**Student:** The collision-free flight to the ionisation energy $E_i$ has probability $\exp[-E_i/(qF\lambda)]$. You then write the ionisation coefficient as $\alpha=a\,e^{-b/F}$. A probability has no unit and $\alpha$ is an inverse length, so where does $a$ come from?

**Lecturer:** From counting how many flights fit into a unit length. Here are the premises. I take a hole of charge $+q$, where $q$ is the elementary charge, and count its kinetic energy $E$ positive from the valence-band edge.

1. The field is uniform with magnitude $F$, and the band is isotropic. A hole that starts from rest moves along the field and has energy $E=qFx$ after a distance $x$.
2. In each short distance $dx$ a collision occurs with probability $dx/\lambda$. The mean free path $\lambda$ depends neither on energy nor on field.
3. A collision takes all the kinetic energy. The hole restarts from rest at the same place.
4. A hole that reaches $E_i$ ionises at once, and it too restarts from rest at the same place.

The coefficient $\alpha$ is the mean number of ionisations that one hole causes per unit length along the field, taken over a long path. The carriers it creates are counted separately.

**Student:** Then start with the exponential. I don't want to assume it.

**Lecturer:** Let $S(x)$ be the probability that a flight has had no collision up to $x$. To survive to $x+dx$, the hole must survive to $x$ and then avoid a collision in $dx$. By premise 2,

$$S(x+dx)=S(x)\left(1-\frac{dx}{\lambda}\right),\qquad \frac{dS}{dx}=-\frac{S}{\lambda},\qquad S(0)=1 .$$

The solution is $S(x)=e^{-x/\lambda}$. By premise 1 the energy $E_i$ is reached at the distance

$$d=\frac{E_i}{qF}.$$

The probability that a flight ends in ionisation is therefore

$$p=S(d)=e^{-d/\lambda}=\exp\!\left(-\frac{E_i}{qF\lambda}\right).$$

### How many flights per unit length

**Student:** Now the prefactor. A hole needs the distance $d$ to reach $E_i$, so it makes $1/d=qF/E_i$ attempts per unit length. That gives $\alpha=(qF/E_i)\,p$, and your $a$ depends on the field.

**Lecturer:** That count gives every attempt the full length $d$. An attempt that fails ends at its collision, before $d$, and the next one begins there. We need the mean length $\bar L$ of a flight, failures included.

The probability density for a collision at $x<d$ is $-dS/dx=e^{-x/\lambda}/\lambda$. With probability $p$ the flight has length $d$ instead. Hence

$$\bar L=\int_0^d x\,\frac{e^{-x/\lambda}}{\lambda}\,dx+d\,p .$$

Integration by parts gives

$$\int_0^d x\,\frac{e^{-x/\lambda}}{\lambda}\,dx=\Big[-x\,e^{-x/\lambda}\Big]_0^d+\int_0^d e^{-x/\lambda}dx=-d\,p+\lambda(1-p).$$

The terms in $d\,p$ cancel, and

$$\bar L=\lambda(1-p).$$

**Student:** You have a mean length and a success probability. Why may you divide one by the other? The successful flights are longer than the others.

**Lecturer:** Because I add up lengths and successes over the same set of flights. By premises 3 and 4 every flight starts in the same state, so the flights are independent and identically distributed. Take $N$ of them. By the law of large numbers, the number of ionisations divided by $N$ tends to $p$, and the total length divided by $N$ tends to $\bar L$. The longer successful flights are already included in $\bar L$. The ratio of the two limits is

$$\alpha=\frac{p}{\bar L}=\frac{1}{\lambda}\,\frac{p}{1-p}=\frac{1}{\lambda}\,\frac{1}{\exp\!\left(\dfrac{E_i}{qF\lambda}\right)-1}.$$

This follows from the four premises without approximation.

**Student:** It isn't the Chynoweth form. There is a minus one in the denominator.

**Lecturer:** We remove it by a limit whose error we can write down. When $qF\lambda$ is small compared with $E_i$, $p$ is small and $1-p$ tends to one. Then

$$\alpha\simeq a\,e^{-b/F},\qquad a=\frac1\lambda,\qquad b=\frac{E_i}{q\lambda}.$$

Call this approximate value $\alpha_C=p/\lambda$. Dividing by the full result gives

$$\frac{\alpha_C}{\alpha}=1-p,\qquad \frac{\alpha-\alpha_C}{\alpha}=p .$$

The Chynoweth form lies below the full result by the fraction $p$, which is the probability of a lucky flight itself.

### Two checks on the prefactor

**Student:** I still like my $qF/E_i$. Show me what it gets wrong.

**Lecturer:** Define $\eta=E_i/(qF\lambda)$, so that $p=e^{-\eta}$. Your coefficient divided by the full one is

$$\frac{(qF/E_i)\,p}{\alpha}=\frac{1-e^{-\eta}}{\eta}.$$

For $\eta>0$ we have $1-e^{-\eta}<\eta$, so your value is too low. For large $\eta$ it is too low by a factor that tends to $\eta$. For $\eta\to0$ the ratio tends to one, because then almost every flight succeeds and has the length $d$. Your count belongs to that limit, and the Chynoweth form belongs to the opposite one.

The two curves cross at $\eta=1$, where your count and the Chynoweth form both give only 0.632 of the full coefficient. Each curve shows one of these approximations divided by the full result, a ratio that depends on $E_i$, $F$ and $\lambda$ only through $\eta$. Towards small $\eta$ your count approaches the full result and the Chynoweth form falls away from it, while towards large $\eta$ they exchange roles.

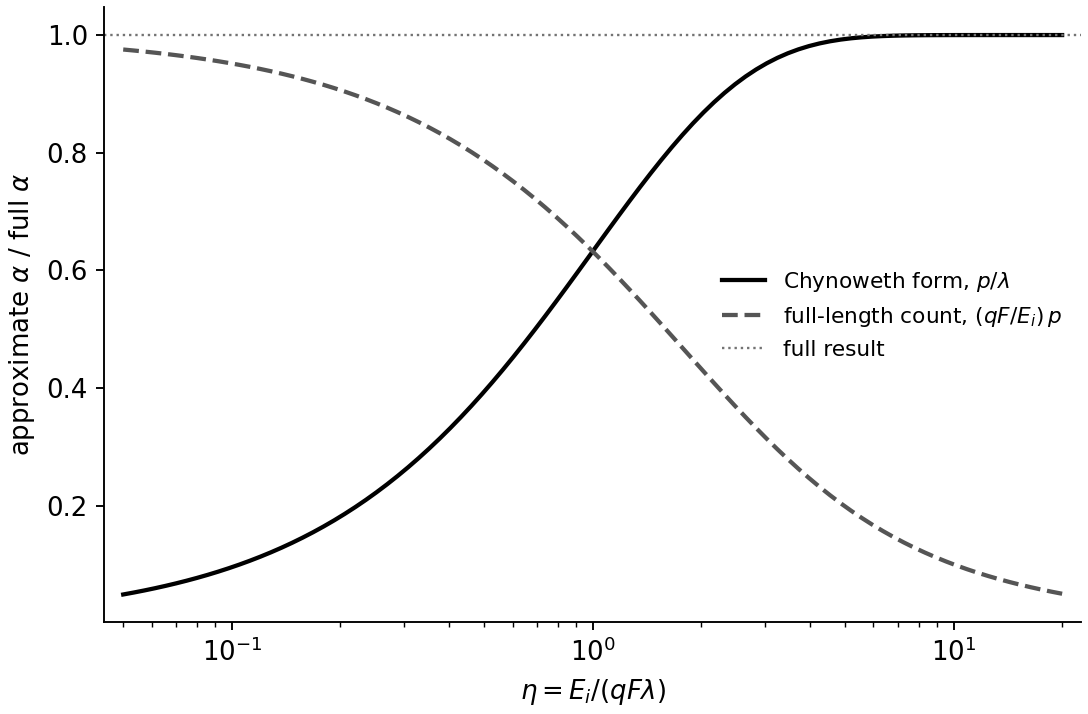

**Student:** Does the full result respect energy conservation? The field supplies an energy $qF$ per unit length, and each ionisation costs $E_i$.

**Lecturer:** Let us balance the account. A fraction $1-p$ of the flights ends in a collision, so the number of collisions per unit length is

$$\frac{1-p}{\bar L}=\frac1\lambda .$$

The mean energy lost in a collision is the mean of $qFx$ over the flights that end in one:

$$\bar E_c=\frac{qF}{1-p}\int_0^d x\,\frac{e^{-x/\lambda}}{\lambda}\,dx
=qF\lambda-\frac{E_i\,p}{1-p}.$$

I used the integral from before and $qFd=E_i$. The total loss per unit length is

$$\alpha E_i+\frac{\bar E_c}{\lambda}
=\frac{E_i}{\lambda}\frac{p}{1-p}+qF-\frac{E_i}{\lambda}\frac{p}{1-p}=qF .$$

The gain and the loss agree. Since $\bar E_c$ is positive, it also follows that $\alpha<qF/E_i$.

**Student:** If I plot $\ln\alpha$ against $1/F$, do I get $b$ from the slope?

**Lecturer:** Write $y=1/F$. The full result is $\ln\alpha=-\ln\lambda-\ln(e^{by}-1)$, and

$$\frac{d\ln\alpha}{dy}=-\frac{b\,e^{by}}{e^{by}-1}=-\frac{b}{1-p}.$$

For small $p$ the slope tends to $-b$. In this model the two constants are also tied together:

$$\frac{b}{a}=\frac{E_i}{q}.$$

### What the phonon energy has to do with it

**Student:** Premise 3 bothers me. An optical phonon has a fixed energy $\hbar\omega$. If a hole has more than that, one emission can't bring it to rest.

**Lecturer:** Correct, so let us change that premise and see what survives. In the changed model a collision at $E>\hbar\omega$ removes $\hbar\omega$ and leaves the hole moving along the field. A collision at $E\le\hbar\omega$ removes all the energy and restarts the hole. Let $h(E)$ be the probability that a hole with energy $E$ reaches $E_i$ before its next restart.

For $E>\hbar\omega$, look at a short distance $dx$. Either there is no collision and the energy rises by $qF\,dx$, or there is one and the energy falls by $\hbar\omega$:

$$h(E)=\left(1-\frac{dx}{\lambda}\right)h(E+qF\,dx)+\frac{dx}{\lambda}\,h(E-\hbar\omega).$$

To first order in $dx$ this becomes

$$qF\lambda\,\frac{dh}{dE}=h(E)-h(E-\hbar\omega).$$

**Student:** And in the original model?

**Lecturer:** There every collision is a restart, so the last term is absent. Then $h\propto e^{E/(qF\lambda)}$, and with $h(E_i)=1$ we recover $h(0)=p$. In the changed model I try $h\propto e^{\kappa E}$. Dividing by $e^{\kappa E}$ leaves

$$\kappa\,qF\lambda=1-e^{-\kappa\hbar\omega}.$$

The rate $\kappa$ takes the place of $1/(qF\lambda)$.

**Student:** Zero solves that.

**Lecturer:** Zero gives a constant $h$, which carries no exponential suppression. We need a positive root. Consider

$$g(\kappa)=1-e^{-\kappa\hbar\omega}-\kappa\,qF\lambda .$$

It starts at $g(0)=0$ with slope $\hbar\omega-qF\lambda$, its second derivative is negative, and it tends to $-\infty$. A positive root therefore exists if and only if $qF\lambda<\hbar\omega$, and then there is one such root.

**Student:** So it is enough that $qF\lambda$ is below the phonon energy?

**Lecturer:** That is enough for a positive $\kappa$, but not for Shockley's value of it. Put $u=qF\lambda/(\hbar\omega)$ and $s=\kappa\hbar\omega$, so that

$$us=1-e^{-s}.$$

For $u=1/2$ the positive root gives $\kappa\,qF\lambda=$ 0.797. The exponent $\kappa E_i$ is then that multiple of $E_i/(qF\lambda)$.

Now let $u\to0$. At $s=1/(2u)$ the difference $1-e^{-s}-us$ equals $1/2-e^{-1/(2u)}$, which is positive for small enough $u$. The root therefore lies above $1/(2u)$ and grows without bound. Then $e^{-s}\to0$, and $\kappa\,qF\lambda\to1$. Shockley's rate returns when $qF\lambda$ is small compared with $\hbar\omega$.

**Student:** A small error in $\kappa$ still sits in an exponent.

**Lecturer:** Yes, and the equation for $\kappa$ gives the error in the exponent:

$$\frac{E_i}{qF\lambda}-\kappa E_i=\frac{E_i}{qF\lambda}\,e^{-\kappa\hbar\omega}.$$

For the exponential factor itself to agree, this difference must be small compared with one.

**Student:** What happens on the other side, at $qF\lambda>\hbar\omega$?

**Lecturer:** Above $\hbar\omega$, the hole gains $qF\lambda$ on average per mean free path and loses $\hbar\omega$ per collision. Its energy then rises on average, and it can reach $E_i$ without one long collision-free flight. So there are two separate statements. With complete energy loss at each collision, the Chynoweth form needs $qF\lambda$ small compared with $E_i$. With the loss of one phonon per collision, Shockley's exponent needs $qF\lambda$ small compared with $\hbar\omega$ as well, to the accuracy just written.

### Holes in germanium

**Student:** Put in numbers. Take holes in germanium at 10⁵ V/cm.

**Lecturer:** I use the model with complete energy loss, premises 1 to 4. For $E_i$ we need a threshold. Ionisation by a hole leaves two holes and one electron, so the additional pair costs at least the band gap. I assume that $E_i$ equals this lower bound and do not impose momentum conservation. The compiled gap is 0.66 eV at 300 K (Dahvyd Wing 2021). At this threshold no kinetic energy remains after the ionisation, in agreement with premise 4. For the mean free path I assume $\lambda=$ 5 nm.

The steps are these:

| Quantity | Formula | Value |
|---|---|---|
| Distance to threshold | $d=E_i/(qF)$ | 66 nm |
| Exponent | $\eta=d/\lambda$ | 13.2 |
| Probability of a lucky flight | $p=e^{-\eta}$ | 1.85 × 10⁻⁶ |
| Chynoweth prefactor | $a=1/\lambda$ | 2.00 × 10⁶ cm⁻¹ |
| Chynoweth field | $b=E_i/(q\lambda)$ | 1.32 × 10⁶ V/cm |
| Ionisation coefficient | $\alpha=\dfrac{1}{\lambda(e^\eta-1)}$ | 3.70 cm⁻¹ |

The mean distance between ionisations by one hole is $1/\alpha=$ 0.270 cm. The Chynoweth form falls below the full result by the fraction $p$ in the table.

**Student:** You assumed $\lambda$. How much of $\alpha$ is just that choice?

**Lecturer:** Differentiate the full result at fixed $F$ and $E_i$:

$$\frac{d\ln\alpha}{d\ln\lambda}=\frac{\eta}{1-p}-1 .$$

Here this equals 12.2. A small relative change in $\lambda$ changes $\alpha$ by that many times the relative change, so the coefficient is a result of the model and not a measured property of germanium.

**Student:** And my phonon objection?

**Lecturer:** The compiled transverse optical frequency of germanium is 300.9 cm⁻¹ at 300 K (Ioffe Institute). As a wavenumber $\tilde\nu$ it gives $\hbar\omega=hc\tilde\nu=$ 37.3 meV. The mean energy lost per collision in our model is $\bar E_c=$ 50.0 meV, which is larger than one such phonon can take. The product $qF\lambda=$ 50 meV also exceeds $\hbar\omega$.

**Student:** So with one of these phonons per collision, the lucky-flight exponent would not apply at this field and this $\lambda$.

**Lecturer:** Right. The equation for $\kappa$ then has no positive root. The value $\alpha=$ 3.70 cm⁻¹ rests on premise 3, the complete loss of energy at each collision, together with the assumed threshold and mean free path.